**Examiner:** The Mathieu equation, $y''+(a-2q\cos 2x)\,y=0$. Its lowest characteristic value $a_0$ is expanded in powers of $q^2$, cut after $q^{2N}$, and compared with diagonalization in twelve cosines. Where does $q=1.8$ lie relative to the circle of convergence?

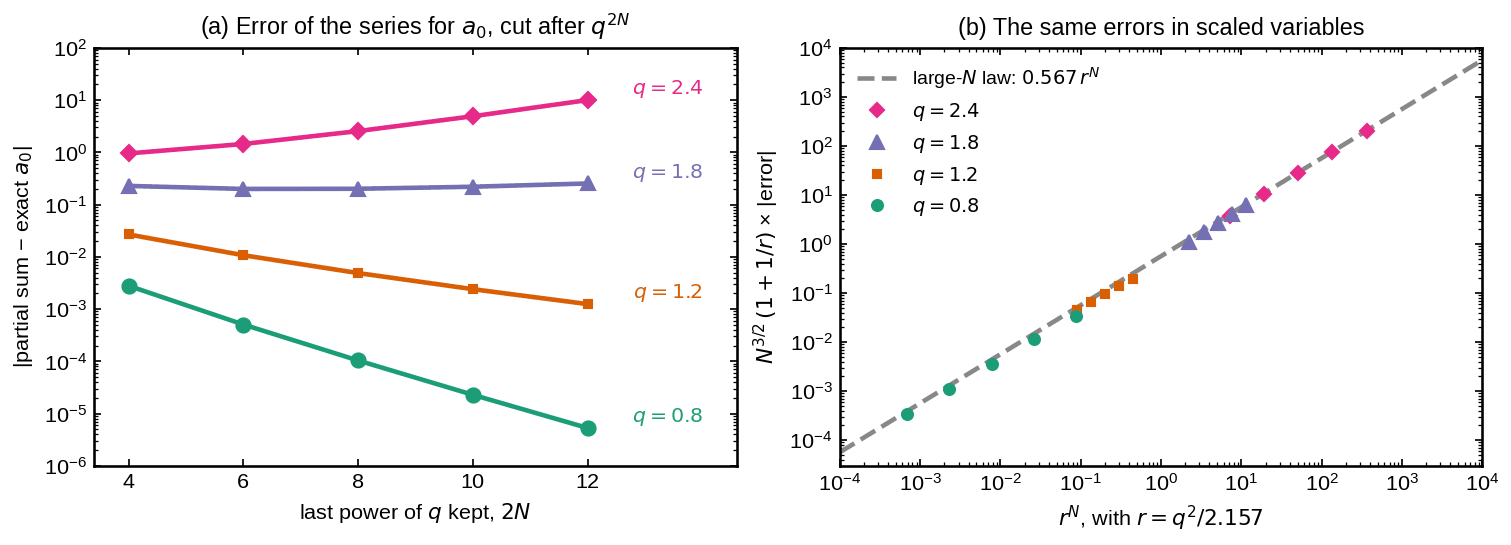

**Student:** On it. In panel (a) the triangles stay almost level, so the terms neither grow nor decay: $r=1$.

**Examiner:** If $r=1$, where would the five triangles sit in panel (b)?

**Student:** All at $r^N=1$, one on top of another. But they are spread out, and every one lies to the right of $10^0$. So $r>1$, and the series diverges at $q=1.8$.

**Examiner:** What keeps the errors level, then?

**Student:** The kind of singularity. $a_0$ meets the next level of its symmetry at $q^2=-2.157$, in a square-root branch point. That gives terms of alternating sign and size $T_N\approx0.567\,r^N/N^{3/2}$. Over these few orders the power of $N$ offsets the growth of $r^N$. On the circle itself, the errors would fall by about $3^{3/2}\approx5$ from the first point to the last.

**Examiner:** And why does one factor, $1+1/r$, serve both convergent and divergent cases?

**Student:** For $r<1$ the error is the omitted tail, roughly $T_N(r-r^2+\dots)=T_N\,r/(1+r)$. For $r>1$ the last terms kept dominate: $T_N(1-1/r+\dots)=T_N/(1+1/r)$. The two expressions are identical.

**Examiner:** Use that to predict the best place to cut at $q=1.8$.

**Student:** $r^N/N^{3/2}$ is smallest at $N=3/(2\ln r)$. With $r=3.24/2.157=1.502$, that is $N\approx3.7$, or $2N\approx7.4$. In panel (a) the two lowest triangles stand on either side of that value.

**Examiner:** Now a curve that isn't drawn: $q=1.6$. How many terms would you keep, and what would you gain over the best cut at $q=1.8$?

**Student:** $r=2.56/2.157=1.187$, so $N\approx8.8$. I'd stop at $N=9$, after $q^{18}$. The law gives

$$|\text{error}|\approx\frac{0.567\times1.187^{9}}{9^{3/2}\,(1+1/1.187)}\approx0.053 .$$

Set against the floor of the triangles in panel (a), that is roughly a quarter.

**Examiner:** Do you expect the true error to be above or below your figure?

**Student:** Slightly below. In panel (b) the points approach the dashed line from underneath. The circles show it best: their order runs from right to left as $N$ grows, and the gap to the line narrows that way.

**Examiner:** And if I ask for an error of 0.01 at $q=1.6$?

**Student:** Then no cut of this series will do. Beyond $q^{18}$, each further term makes it worse.